# How the compensation charge of hydrogen responds to changes

**Student:** What fixes the compensation charge in the projector augmented-wave method, and how does it respond when I change something?

**Lecturer:** Conventions first. We use Hartree atomic units and count electron charge as positive, so the nucleus is the density $n_Z=-Z\delta(\mathbf r)$. The potential $v(\mathbf r)=\int n(\mathbf r')\,d^3r'/|\mathbf r-\mathbf r'|$ is then an electron's potential energy. Each partial wave $\phi_i=R_i(r)Y_{l_im_i}$ has a smooth partner $\tilde\phi_i$, with $\tilde R_i=R_i$ for $r\ge r_c$. The radial functions and the orthonormal harmonics are real, and there are no core electrons. An occupation matrix $\rho_{ij}$ gives the one-centre densities $n^1=\sum_{ij}\rho_{ij}\phi_i\phi_j$ and $\tilde n^1=\sum_{ij}\rho_{ij}\tilde\phi_i\tilde\phi_j$. We choose the compensation charge $\hat n$, confined to the sphere, so that

$$n_{\rm res}=n^1+n_Z-\tilde n^1-\hat n$$

produces no potential outside.

**Student:** Then $\hat n$ has to copy the point nucleus, and nothing is smooth.

**Lecturer:** It has to copy the moments. For $r>r_c$ the multipole expansion gives

$$v_{\rm res}=\sum_{LM}\frac{4\pi}{2L+1}\frac{Y_{LM}}{r^{L+1}}\int n_{\rm res}(\mathbf r')\,r'^L\,Y_{LM}(\hat{\mathbf r}')\,d^3r',$$

which vanishes if and only if every integral does. Write

$$\hat n=\sum_{LM}Q_{LM}\,g_L(r)Y_{LM},\qquad \int_0^{r_c}g_L\,r^{L+2}\,dr=1 .$$

Its moments are the $Q_{LM}$, so the condition is

$$Q_{LM}=\sum_{ij}\rho_{ij}\,G^{LM}_{ij}J^L_{ij}-\frac{Z\,\delta_{L0}}{\sqrt{4\pi}},$$

$$G^{LM}_{ij}=\int Y_{LM}Y_{l_im_i}Y_{l_jm_j}\,d\Omega,\qquad J^L_{ij}=\int_0^{r_c}r^{L+2}\left(R_iR_j-\tilde R_i\tilde R_j\right)dr .$$

By angular-momentum addition the Gaunt coefficient $G$ vanishes unless $|l_i-l_j|\le L\le l_i+l_j$, and by parity unless $l_i+l_j+L$ is even.

## The reference atom

**Student:** Hydrogen is neutral, so surely its monopole is zero.

**Lecturer:** The monopole measures what the smooth density lacks. Take $Z=1$ and the nonrelativistic 1s and 2p functions, both of the form $R=Cr^le^{-\kappa r}$:

$$R_s=2e^{-r},\qquad R_p=\frac{r\,e^{-r/2}}{2\sqrt6}.$$

As our model, assume smooth partners that match value and slope at $r_c$:

$$\tilde R=Cr^le^{-\kappa r_c}\left[1+\frac{\kappa\,(r_c^2-r^2)}{2r_c}\right],\qquad r<r_c .$$

For $0<r<r_c$ the bracket is below $1+\kappa(r_c-r)$, which is below $e^{\kappa(r_c-r)}$. Hence $0<\tilde R<R$, and every $J$ is positive. Call the norm deficits $D_s=J^0_{ss}$ and $D_p=J^0_{pp}$. With occupation $\rho_{ss}=f$, the selection rule leaves $L=0$, and $G=1/\sqrt{4\pi}$. The total compensation charge is

$$Q=\sqrt{4\pi}\,Q_{00}=fD_s-1,$$

$$D_s=1-e^{-2r_c}\left(1+2r_c+2r_c^2+\frac{4r_c^3}{3}+\frac{8r_c^4}{15}+\frac{8r_c^5}{105}\right).$$

For $f=1$ and an assumed radius of 1.0 bohr, the deficit is 0.0604 and $Q$ is −0.9396. Each change below starts from this state.

## A larger sphere

**Student:** Raise $r_c$ to 1.1 bohr. A larger sphere should need a compensation charge of larger magnitude.

**Lecturer:** Predict before you calculate. The nuclear term stays fixed, while inside the sphere

$$\frac{\partial\tilde R_s}{\partial r_c}=-e^{-r_c}(1+r_c)\left(1-\frac{r^2}{r_c^2}\right)<0 .$$

The smooth wave loses norm, the deficit grows, and $Q$ becomes *less* negative. As for size, in a small sphere the gap $R_s-\tilde R_s$ scales as $r_c$ and the volume as $r_c^3$. That suggests a fourth power, or a rise in $D_s$ of 46.4 percent.

Now differentiate:

$$\frac{dD_s}{dr_c}=\frac{8}{105}\,r_c^3\,(1+r_c)(7+2r_c)\,e^{-2r_c}.$$

This gives $D_s\to 2r_c^4/15$ for small $r_c$. The factor multiplying $r_c^3$ decreases, since its logarithmic derivative $1/(1+r_c)+2/(7+2r_c)-2$ is negative, so the fourth power overestimates the rise. The closed form gives 33.4 percent, and $Q$ moves up by 0.0201 to −0.9195.

To see why the fourth power overestimates the rise, compare the closed form for $D_s$ with $2r_c^4/15$ on logarithmic axes. The curves meet for small spheres, but at the reference radius of 1.0 bohr the closed form is already lower and less steep. For large spheres it levels off toward 1, so at fixed $f=1$ the compensation charge $Q=D_s-1$ approaches zero from below.

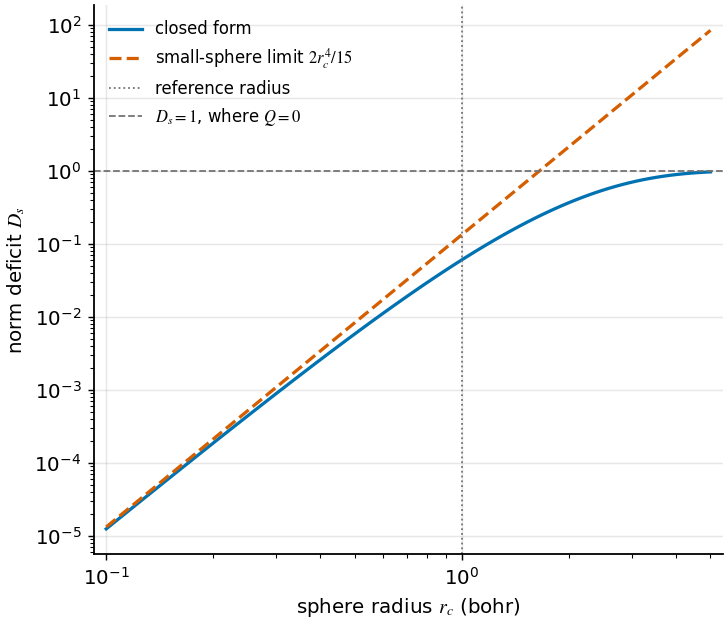

**Student:** Then the field outside depends on an arbitrary radius!

**Lecturer:** The smooth density $\tilde n=\tilde R_s^2/4\pi$ carries $1-D_s$, so it loses what $\hat n$ gains. Outside the sphere their sum produces the potential of the atom,

$$v=-\left(1+\frac1r\right)e^{-2r}.$$

At a distance of 1.5 bohr this is −0.0830 hartree for either radius.

## A smaller occupation

**Student:** Lower $f$ to 0.5, with the partial waves frozen. Now $Q$ must fall by all the charge removed.

**Lecturer:** The sign is right. But of each electron, the share $1-D_s$ sits in the smooth density and the share $D_s$ in $\hat n$. Expect $Q$ to take up 6.04 percent of the change. The formula for $Q$ is linear in $f$, so

$$\Delta Q=D_s\,\Delta f,$$

which is −0.0302. The smooth density changes by −0.470. The total is $f(1-D_s)+Q=f-1$, the net charge of the partly ionized atom in our sign convention.

## A polarized orbital

**Student:** Replace the orbital by $\sqrt{1-t^2}\,\phi_s+t\,\phi_{p_z}$, with $t$ equal to 0.1. The density changes at first order in $t$, so the monopole does too.

**Lecturer:** Apply the selection rule. The occupations are $\rho_{ss}=1-t^2$, $\rho_{pp}=t^2$ and $\rho_{sp}=\rho_{ps}=t\sqrt{1-t^2}$. The first-order term belongs to the s–p pair, which feeds $L=1$ alone. The p–p pair feeds $L=0$ and $L=2$, because parity removes $L=1$.

So predict a dipole at first order, positive for positive $t$ because $J^1_{sp}>0$, and a monopole change at second order. Weight moves into a wave that vanishes at the nucleus and should have the smaller deficit. I expect $Q$ to fall by nearly $t^2D_s$, which is 6.039 × 10⁻⁴.

The Gaunt coefficients are $G^{10}_{sp}=G^{00}_{pp}=1/\sqrt{4\pi}$ and $G^{20}_{pp}=1/\sqrt{5\pi}$. They give

$$\Delta Q=t^2(D_p-D_s),\qquad Q_{20}=\frac{t^2J^2_{pp}}{\sqrt{5\pi}},$$

$$\int z\,\hat n\,d^3r=\sqrt{\frac{4\pi}{3}}\,Q_{10}=\frac{2t\sqrt{1-t^2}}{\sqrt3}\,J^1_{sp}.$$

The radial integrals $D_p$, $J^1_{sp}$ and $J^2_{pp}$ are 1.32 × 10⁻⁴, 0.00156 and 5.31 × 10⁻⁵, so $D_p$ is below one percent of $D_s$. The monopole changes by −6.025 × 10⁻⁴, the dipole is 1.79 × 10⁻⁴, and $Q_{20}$ is 1.34 × 10⁻⁷, all in atomic units. Reversing $t$ reverses the dipole and leaves the other two unchanged.

## A wider shape function

**Student:** The shape of $g_0$ never entered $Q$. So I can use a Gaussian and widen it freely.

**Lecturer:** Any normalized shape *confined to the sphere* gives the same potential outside. Your Gaussian,

$$g_0=\frac{4}{\sqrt\pi\,\sigma^3}\,e^{-r^2/\sigma^2},$$

normalized over all space, breaks that premise. By the shell theorem, a shell at $r'>r$ contributes in proportion to $1/r'$, where cancellation needs $1/r$. For $r\ge r_c$ this leaves

$$v_{\rm res}(r)=Q\int_r^\infty g_0(r')\,r'^2\left(\frac1r-\frac1{r'}\right)dr' .$$

The integrand is positive, so the residue has the sign of $Q$ and is negative. For $\sigma\ll r$ the tail decays over a length $\lambda=\sigma^2/2r$, and $r'^2(1/r-1/r')\approx r'-r$ within that length. This predicts

$$v_{\rm res}\approx Q\,g_0(r)\,\lambda^2=\frac{Q\,\sigma}{\sqrt\pi\,r^2}\,e^{-r^2/\sigma^2}.$$

Widening from an assumed 0.4 bohr to 0.5 bohr should multiply the residue at $r_c$ by about 12.

**Student:** That much, with the same total charge?

**Lecturer:** Do the integral:

$$v_{\rm res}(r)=\frac Qr\,\operatorname{erfc}\frac r\sigma .$$

At $r_c$ it goes from −3.82 × 10⁻⁴ to −0.00440 hartree, a factor of 11.5. The total charge is the same, but the part of $\hat n$ beyond $r_c$ has grown, and the multipole condition cancels the outside potential on the premise that $\hat n$ lies within the sphere.